EQUILIBRIUM ORTHO–PARA RATIO OF HYDROGEN GAS: COMMENTS IN THE MARGIN

The result. Let E(a) be the sum of (2J+1) exp[−aJ(J+1)] over J = 0, 2, 4, …, and O(a) the same sum over J = 1, 3, 5, …, with a = θ/T. In thermal equilibrium

H₂: ortho/para = R = 3 O(a)/E(a),
D₂: para/ortho = R_D = O(a)/[2E(a)].

At low temperature R approaches 9 exp(−2θ/T) and R_D approaches (3/2) exp(−2θ/T). At high temperature R → 3 and R_D → 1/2.

Comment on the symbols. The molecule is a rigid rotor with energies kθJ(J+1), where k is Boltzmann's constant, θ = ħ²/(2μd²k), μ is the reduced mass and d the bond length. Each isotopic molecule has its own θ. The proton has spin 1/2 and the deuteron spin 1. "Ortho" names the species with more nuclear spin states, "para" the one with fewer. The electronic and vibrational state is taken as single, without electronic angular momentum, and unchanged when the nuclei are exchanged.

Comment on "approaches". At low temperature R itself goes to zero, so the statement concerns a quotient: R/[9 exp(−2θ/T)] → 1. "High temperature" means a → 0 within the rotor model, with the molecule intact.

FIRST DERIVATION: COUNTING STATES

1. "There are three symmetric spin states and one antisymmetric."
Let each nucleus have g = 2I+1 spin states, where I is its spin. The pair has g² product states |m₁m₂⟩. The g states with m₁ = m₂ are symmetric. The others form g(g−1)/2 pairs, |m₁m₂⟩ and |m₂m₁⟩, and each pair yields one sum and one difference. Hence

symmetric: g + g(g−1)/2 = g(g+1)/2,
antisymmetric: g(g−1)/2.

For protons g = 2 and the counts are 3 and 1. For deuterons g = 3 and they are 6 and 3. In both molecules ortho is therefore the symmetric spin species.

2. "Exchange multiplies the rotational function by (−1)^J."
Exchanging two equal masses leaves the centre of mass and the bond length alone and reverses the bond direction n. The function r^J Y_JM(n) is a homogeneous polynomial of degree J in x, y, z. Reversing all three coordinates multiplies it by (−1)^J, while r is unchanged. So Y_JM(−n) = (−1)^J Y_JM(n).

3. "Hence ortho-hydrogen has odd J."
Protons are fermions, so the product of spin and rotational functions must change sign on exchange. A symmetric spin function needs odd J, an antisymmetric one even J. Deuterons are bosons and the product must keep its sign: symmetric spin functions go with even J, antisymmetric ones with odd J. This is why the deuterium ratio is written the other way up, with odd J in the numerator in both cases.

4. "The ratio follows from Boltzmann's law."
Level J has 2J+1 orientations, multiplied by the number of allowed spin states. Its equilibrium population is proportional to this product times exp[−aJ(J+1)]. The translational factor depends on mass and temperature, which both species share, and cancels. Summing gives

H₂: R = 3O/(1·E) = 3O/E,
D₂: R_D = 3O/(6E) = O/(2E).

At equal a, therefore, R_D = R/6.

Both sums use the same zero of energy, the level J = 0. Had each species been counted from its own lowest level, the factor exp(−2a) would have been lost.

5. "At low temperature one term of each sum survives."
Take the factor exp(−2a) out of O:

exp(2a) O = 3 + Σ (2J+1) exp(−ac), with c = J(J+1) − 2 and J = 3, 5, ….

Here c > 1. For a ≥ 1 we have exp(−ac) = exp[−(a−1)c] exp(−c) ≤ exp[−(a−1)] exp(−c). The sum of (2J+1) exp(−c) converges, so the remainder vanishes as a → ∞. The same argument with c = J(J+1) ≥ 6 gives E → 1. Thus

R/exp(−2a) → 3·3/1 = 9,
R_D/exp(−2a) → 3/2.

One factor 3 in the 9 counts spin states; the other counts the orientations of J = 1.

6. "At high temperature the sums become equal integrals."
Let f(x) = (2x+1) exp[−ax(x+1)]. Since (2x+1) dx is the differential of x(x+1),

∫ f dx from 0 to ∞ = 1/a,
∫ f dx from 1 to ∞ = exp(−2a)/a.

For small a, f rises to one maximum and then falls. Setting the derivative to zero gives 2x+1 = √(2/a), and the maximum is

f_max = √(2/a) exp(a/4 − 1/2).

For such a function, a sum with step 2, multiplied by 2, differs from the integral from its first point by at most 2f_max. To see this, compare each term with the neighbouring strip on the side where f is larger for an upper bound on the sum, and smaller for a lower bound. The strip that contains the maximum contributes the stated error. Therefore

|2E − 1/a| ≤ 2f_max,
|2O − exp(−2a)/a| ≤ 2f_max.

Multiply by a. The right-hand sides contain a·f_max, which vanishes like √a. Hence 2aE → 1 and 2aO → 1, so O/E → 1. This gives R → 3 and R_D → 1/2, and completes the first derivation.

SECOND DERIVATION: TRACES OF THE EXCHANGE OPERATOR

7. "Project onto the allowed states."
Start with all products of spin and rotational functions, allowed or not. Let P exchange the spins and let Q reverse the bond direction. Both have square 1, and they commute with each other and with the rotor energy. Put ε = −1 for fermions and ε = +1 for bosons. Then

(1 + εPQ)/2 selects the allowed states,
(1 + P)/2 selects symmetric spin functions,
(1 − P)/2 selects antisymmetric ones.

No table matching spin symmetry to J is needed.

8. "The trace of P is g."
P turns |m₁m₂⟩ into |m₂m₁⟩, which gives a diagonal element 1 when m₁ = m₂ and 0 otherwise. There are g equal pairs, so Tr P = g, while the trace of the identity is g².

Let B = exp[−aL²/ħ²] be the Boltzmann operator of the rotor, with L its angular momentum. Write S = Tr B and A = Tr(QB) over the rotational functions. Multiply the projectors out, using P² = 1:

Z_sym = ¼[g²S + gS + εgA + εg²A] = ¼ g(g+1)(S + εA),
Z_anti = ¼[g²S − gS + εgA − εg²A] = ¼ g(g−1)(S − εA).

For H₂, g = 2 and ε = −1, so R = Z_sym/Z_anti = 3(S − A)/(S + A).
For D₂, g = 3 and ε = +1, so R_D = Z_anti/Z_sym = (S − A)/[2(S + A)].

9. "The trace of Q is an alternating sum."
The addition theorem states that the sum over M of Y*_JM(n) Y_JM(n′) is (2J+1) P_J(n·n′)/(4π), with P_J the Legendre polynomial. Set n′ = −n and integrate over the sphere: within level J the trace of Q is (2J+1) P_J(−1). The generating function Σ t^J P_J(x) = 1/√(1 − 2xt + t²) becomes 1/(1+t) at x = −1, so P_J(−1) = (−1)^J. Consequently

S = Σ (2J+1) exp[−aJ(J+1)],
A = Σ (−1)^J (2J+1) exp[−aJ(J+1)],

both over all J ≥ 0. Since S − A = 2O and S + A = 2E, the ratios of comment 8 are the stated result.

10. "The low-temperature prefactor is a ratio of dimensions."
Restrict the traces to one level. The numbers of allowed states are

symmetric spins: ¼ g(g+1)(2J+1)[1 + ε(−1)^J],
antisymmetric spins: ¼ g(g−1)(2J+1)[1 − ε(−1)^J].

For H₂ the symmetric species has 0 states at J = 0 and 9 at J = 1; the antisymmetric species has 1 at J = 0. For D₂ the symmetric species has 6 at J = 0; the antisymmetric species has 0 at J = 0 and 9 at J = 1.

A partition function divided by the Boltzmann factor of its lowest occupied level tends to the dimension of that level. Indeed each higher term then carries a decaying exponential, and for a ≥ 1 the terms are bounded by their values at a = 1, whose sum converges. So R/exp(−2a) → 9/1 and R_D/exp(−2a) → 9/6 = 3/2.

11. "At high temperature the exchange trace disappears."
The terms of A do not become small one by one as a → 0; they cancel. Poisson's summation formula shows how completely. The summand is unchanged when J is replaced by −1−J, so A is half the sum over all integers J. With κ = J + 1/2,

A = exp(a/4) Σ (−1)^J κ exp(−aκ²), over all integers J.

Poisson's formula replaces this by a sum of Fourier integrals over all integers ν, with w = (2ν+1)π:

A = exp(a/4) Σ exp(−iw/2) ∫ κ exp(−aκ² + iwκ) dκ.

The integral from −∞ to ∞ is i[w/(2a)] √(π/a) exp[−w²/(4a)], and exp(−iw/2) = −i(−1)^ν. The product of the two phases is (−1)^ν. Terms ν and −1−ν are equal, so

A(a) = (π/a)^(3/2) exp(a/4) Σ (−1)^ν (2ν+1) exp[−π²(2ν+1)²/(4a)], over ν ≥ 0.

Because (2ν+1)²/4 = ν(ν+1) + 1/4, the series is again of the type A:

A(a) = (π/a)^(3/2) exp[a/4 − π²/(4a)] A(π²/a).

As a → 0 the argument π²/a grows without limit and A(π²/a) → 1, its J = 0 term. The exponential exp[−π²/(4a)] overcomes the power of a, so A(a) → 0. Meanwhile S ≥ 1, again from J = 0. Hence (S − A)/(S + A) → 1, with R → 3 and R_D → 1/2.

The route also yields a rate. From R/3 = O/E and O = E − A it follows that R/3 − 1 = −A/E. Since E ≥ 1, |R/3 − 1| ≤ |A|. The approach to 3 is thus faster than any power of θ/T. This completes the second derivation.

READING A TEMPERATURE FROM TWO COLUMNS

12. "N₁/N₀ is the ortho–para ratio."
It is a ratio of two levels. Consider hydrogen process gas in a cooled cell, at one temperature along a light path. The column N_J is the number of molecules in level J per unit area along that path. In equilibrium

N₁/N₀ = 9 exp(−2θ/T), hence T = 2θ/ln(9N₀/N₁), for N₁/N₀ < 9.

This holds at every temperature of the rotor model, because no sum over levels has been cut short. The ortho–para ratio has the same form in the low-temperature limit.

Take an assumed θ = 85 K and made-up readings N₁ = 5 × 10¹⁸ cm⁻² and N₀ = 6 × 10¹⁸ cm⁻². Then N₁/N₀ = 0.833 and T = 71.4 K. The full sums at this temperature give R = 0.830, slightly less than the column ratio. Both numbers belong to the model with the assumed θ.

13. "So the column ratio should level off at 3."
In the model it tends to 9, the ratio of the two degeneracies; R tends to 3. With the same θ:

T = 20 K: R = 0.00183; 9 exp(−2θ/T) = 0.00183
T = 77 K: R = 0.983; 9 exp(−2θ/T) = 0.989
T = 300 K: R = 2.99; 9 exp(−2θ/T) = 5.11

The column ratio N₁/N₀ = 9 exp(−2θ/T) and the ortho–para ratio R nearly coincide at low temperature, then part: R levels off at 3, while the column ratio crosses that value and keeps rising toward 9. Both are plotted against T for the equilibrium rotor model with θ = 85 K.

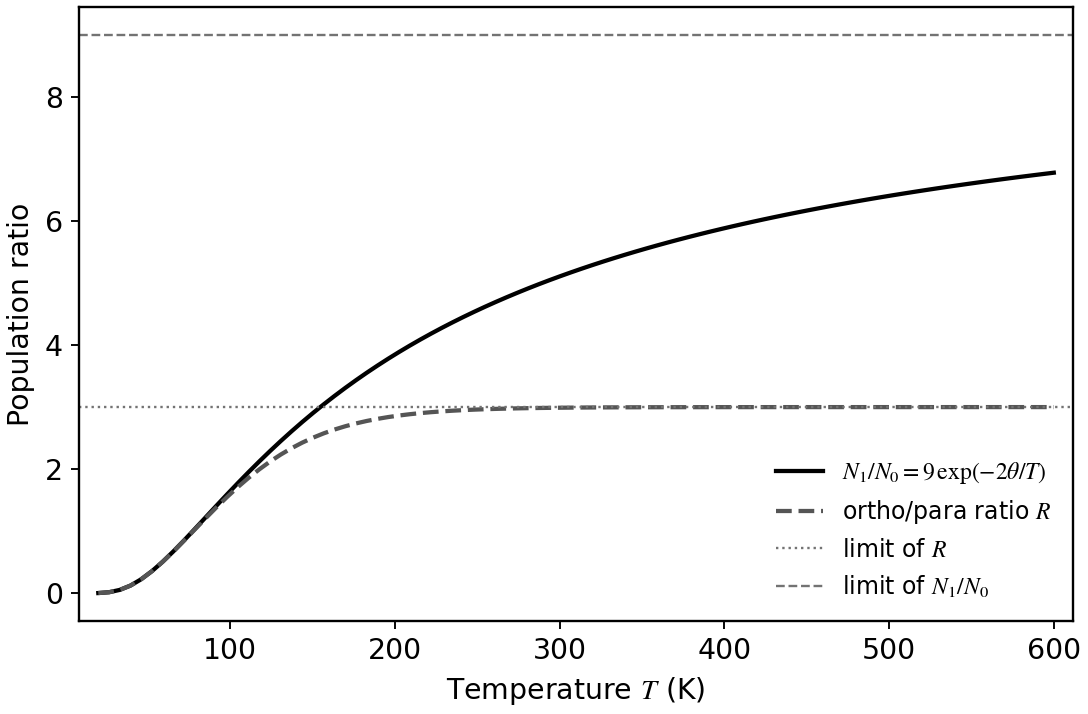

14. "The temperature found is the gas temperature."
This needs ortho and para molecules to convert into each other. Suppose instead that their ratio is frozen at 3, while each species is in equilibrium within its own levels at gas temperature T. The fraction of ortho molecules in J = 1 is 3 exp(−2a)/O, and the fraction of para molecules in J = 0 is 1/E. So N₁/N₀ = 9 exp(−2a) E/O. At T = 77 K this equals 3.02, and the formula T = 2θ/ln(9N₀/N₁) returns 156 K, above the gas temperature.

WHAT EACH ROUTE ASSUMES

Both routes assume independent molecules, rigid-rotor levels, energies without nuclear spin terms, a single exchange-symmetric electronic and vibrational state, and full equilibrium between ortho and para.

The first route adds the matching of spin symmetry to odd or even J, found from the polynomial form of Y_JM. Its high-temperature limit rests on a summand with one maximum, and gives an error bound of order √(θ/T).

The second route adds that P and Q commute with the energy, and uses the addition theorem in place of the polynomial argument. Its high-temperature limit rests on Poisson's formula and on the spectrum J(J+1) with degeneracy 2J+1, from which the exponential rate follows.